Inferring the dielectric function of cleaved GaAs from two ellipsometric readings

Problem

A freshly cleaved GaAs surface is measured in vacuum at one photon energy, assumed to be 3 eV and to lie near the E1 critical point. The readings were made for this exercise and rounded as data are:

φ = 70°: Ψ = 20.38°, Δ = 148.64°
φ = 75°: Ψ = 14.52°, Δ = 126.15°

The standard errors are 0.02° in Ψ, 0.05° in Δ and 0.01° in the angle of incidence φ. All six errors are independent. Find the complex dielectric function ε and its uncertainty.

Model and conventions

The sample is modelled as a bare, smooth, homogeneous, isotropic and non-magnetic half-space. Fields vary as exp(+iωt), so ε = ε₁ − iε₂ with ε₂ > 0 for absorption. Write s = sin φ, c = cos φ and q = √(ε − s²), with Re q > 0. The reflection coefficients are

r_p = (εc − q)/(εc + q)
r_s = (c − q)/(c + q)

The instrument reports ρ = r_p/r_s = tan Ψ exp(iΔ). With these signs, ρ = −1 at normal incidence.

Step 1: invert the model

Form X = (1 − ρ)/(1 + ρ) = (r_s − r_p)/(r_s + r_p). Over the common denominator (c + q)(εc + q), the two numerators are

r_s − r_p: 2cq(1 − ε)
r_s + r_p: 2(εc² − q²) = 2s²(1 − ε)

The second line uses q² = ε − s². For oblique incidence and ε ≠ 1, the factor 1 − ε cancels:

X = cq/s², so q = s tan φ · X

Since ε = s² + q²,

ε = sin²φ [1 + tan²φ ((1 − ρ)/(1 + ρ))²]

No starting guess is needed, and the photon energy does not enter.

Step 2: insert the readings

φ = 70°: ε₁ = 16.485, ε₂ = 17.523
φ = 75°: ε₁ = 16.516, ε₂ = 17.488

Step 3: carry the errors through

Differentiating X gives dX = ½(X² − 1) d(ln ρ). Hence, at fixed φ,

dε = G d(ln ρ), with G = s² tan²φ · X(X² − 1)

From ln ρ = ln tan Ψ + iΔ follows d(ln ρ) = 2 dΨ/sin 2Ψ + i dΔ. At fixed ρ, differentiating with respect to φ gives dε = K dφ, with

K = 2sc + 2(ε − s²)(1 + c²)/(sc)

To first order, with all angular errors in radians, the variances are

σ²(ε₁) = (2 Re G · σ_Ψ/sin 2Ψ)² + (Im G · σ_Δ)² + (Re K · σ_φ)²
σ²(ε₂) = (2 Im G · σ_Ψ/sin 2Ψ)² + (Re G · σ_Δ)² + (Im K · σ_φ)²

The resulting standard errors are

φ = 70°: σ(ε₁) = 0.037, σ(ε₂) = 0.045
φ = 75°: σ(ε₁) = 0.032, σ(ε₂) = 0.042

At both angles the largest contribution to σ(ε₂) comes from Ψ. For σ(ε₁) it comes from Δ at 70° and from φ at 75°.

Step 4: compare and combine

The two results differ by 0.032 in ε₁ and 0.035 in ε₂. The standard errors of these differences are 0.049 and 0.062. Both differences are smaller than their standard errors, so the readings are consistent with one half-space. The unweighted mean is

ε₁ = 16.501 ± 0.025
ε₂ = 17.506 ± 0.031

Step 5: what if the surface is not bare?

Applied to a layered sample, the inversion formula defines the pseudo-dielectric function ⟨ε⟩: the ε of a half-space that would give the same ρ at the same φ.

As a model case, put a film of assumed thickness d = 1 nm and assumed dielectric constant ε_f = 3 on a substrate with the mean ε found above. Let q_f = √(ε_f − s²) and k₀ = E/(ħc₀), where E is the photon energy and c₀ the speed of light. For each polarisation,

r = (r₀₁ + r₁₂P)/(1 + r₀₁r₁₂P), with P = exp(−2ik₀d q_f)

Here r₀₁ follows from the half-space formulas with ε replaced by ε_f and q by q_f. At the lower interface,

p: r₁₂ = (εq_f − ε_f q)/(εq_f + ε_f q)
s: r₁₂ = (q_f − q)/(q_f + q)

Inverting the resulting ρ gives

φ = 70°: ⟨ε₁⟩ = 14.382, ⟨ε₂⟩ = 17.942
φ = 75°: ⟨ε₁⟩ = 14.383, ⟨ε₂⟩ = 17.940

At 70° the film moves ⟨ε⟩ by 2.16 in the complex plane, more than ten times either standard error of the mean. Yet the two angles disagree by less than the standard errors of the differences in Step 4. Agreement between these two angles therefore cannot exclude such a film. Identifying ⟨ε⟩ with the ε of GaAs rests on the premise that the cleaved surface is bare.

The curves for 70° and 75° practically coincide and lie above the standard error of the mean ε₂ at every film thickness shown. They give the distance in the complex plane between ⟨ε⟩ and the substrate's ε as d varies, with ε_f = 3 and a photon energy of 3 eV held fixed.

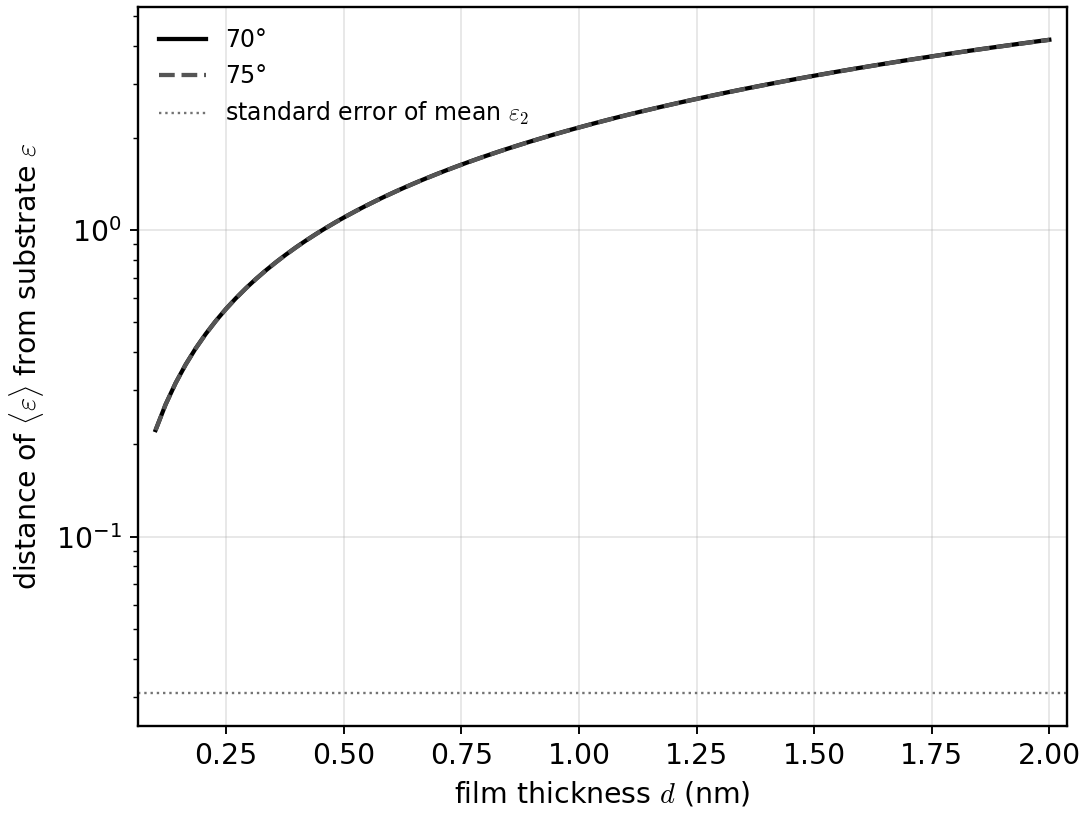

